Minimum write-pulse width of a latch: dropping the constant-current assumption

Model a flip-flop storage node as a capacitance C held at −V0 through a constant conductance G, with its separatrix at V = 0. Once V passes zero, feedback is taken to complete the flip. With u = V + V0 and an injected current I(t) ≥ 0, the node below the separatrix obeys

C du/dt + G u = I(t), u(0) = 0. (1)

Its recovery time is τ0 = C/G.

Where the assumption enters

For a constant current I lasting a time T, equation (1) gives u = (I/G)[1 − exp(−t/τ0)]. Constancy enters twice: it fixes this waveform, and it puts the maximum of u at the end of the pulse. Requiring u(T) > V0 gives

I > G V0 and T > τ0 ln[I/(I − G V0)].

With x = T/τ0, the threshold charge IT is

Qrect = C V0 x/[1 − exp(−x)] = C V0 [1 + x/2 + O(x²)], (2)

which tends to C V0 for strong, short pulses.

Dropping it

Assume that an alpha-particle strike delivers a charge Q as a decaying current, I(t) = (Q/τ) exp(−t/τ). With r = τ/τ0 ≠ 1, equation (1) gives

u = (Q/C)[exp(−t/τ0) − exp(−t/τ)]/(1 − r).

The maximum now occurs while current still flows. Setting du/dt = 0 gives

tp = τ ln(1/r)/(1 − r).

At that instant G u = I(tp), so u = (Q/C) r^(r/(1 − r)). Equating this to V0 gives the threshold charge

Qexp = C V0 exp[r ln(1/r)/(1 − r)]. (3)

For r ≪ 1,

Qexp = C V0 [1 + r ln(1/r) + O(r² ln² r)].

The limit C V0 survives. Compare a rectangle with the same charge and initial current as the strike, so that T = τ and x = r. Subtracting (2) gives the first correction,

ΔQ1 = C V0 r [ln(1/r) − 1/2]. (4)

Because ln(1/r) grows without bound as r → 0, no rectangle whose width is a fixed multiple of τ reproduces this term.

The excess of Qexp over C V0 has two parts. At threshold I(tp) = G V0, so a charge τ G V0 = r C V0 arrives after the peak, too late to help. The remainder, r C V0 [ln(1/r) − 1] to first order, drains through G before the peak.

Size for an alpha-particle strike

Take a model node with assumed values C = 2 fF, G = 50 µS and V0 = 0.4 V. Then τ0 = 40 ps and C V0 = 0.800 fC. For three assumed collection times τ, equations (2) to (4) give:

τ (ps) | r | Qrect (fC) | Qexp (fC) | Qexp − Qrect (fC) | ΔQ1 (fC)
2 | 0.0500 | 0.820 | 0.937 | 0.116 | 0.0998
5 | 0.125 | 0.851 | 1.08 | 0.226 | 0.158
20 | 0.500 | 1.02 | 1.60 | 0.583 | 0.0773

The decaying pulse raises the model's threshold by 14%, 27% and 57%, respectively. The first correction supplies 86% of the increase for the fastest strike but 13% for the slowest, which therefore needs the full expression (3).

The difference can decide an upset. A strike of 1 fC with τ = 5 ps exceeds Qrect, so the rectangular formula predicts a flip. With the decaying current, the node peaks 29 mV below the separatrix and recovers.

The threshold Qexp pulls away from Qrect as the collection time τ grows, although both start from C V0. The curves show equations (2) and (3) for C = 2 fF, G = 50 µS and V0 = 0.4 V, together with the approximation Qrect + ΔQ1, which follows Qexp only for fast strikes. At τ = 5 ps, the strike of 1 fC lies above Qrect but below Qexp.

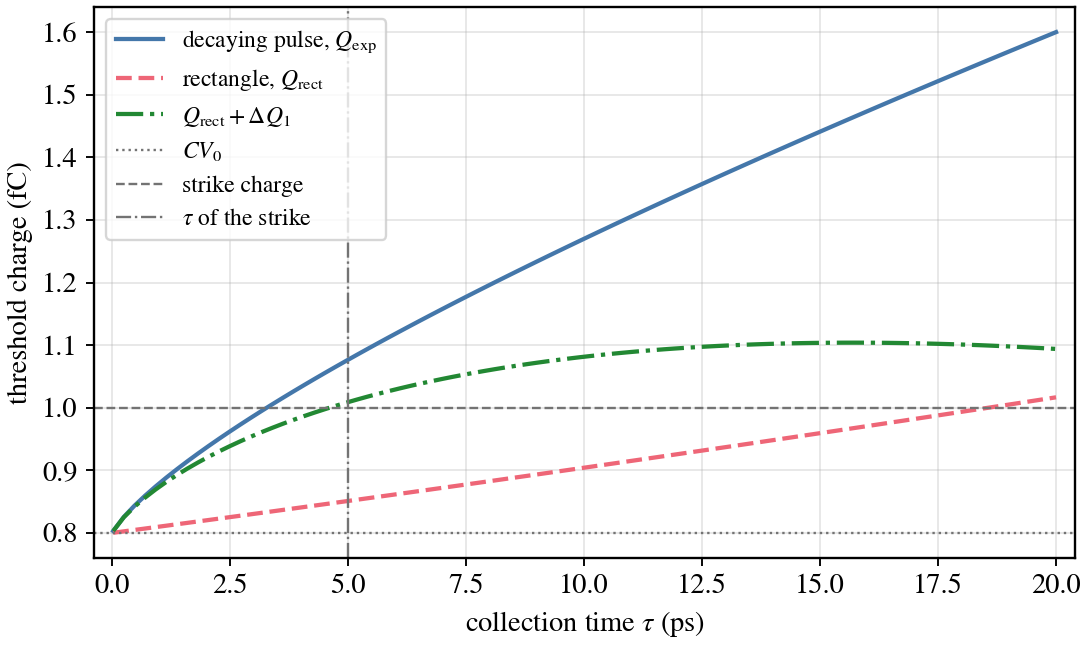

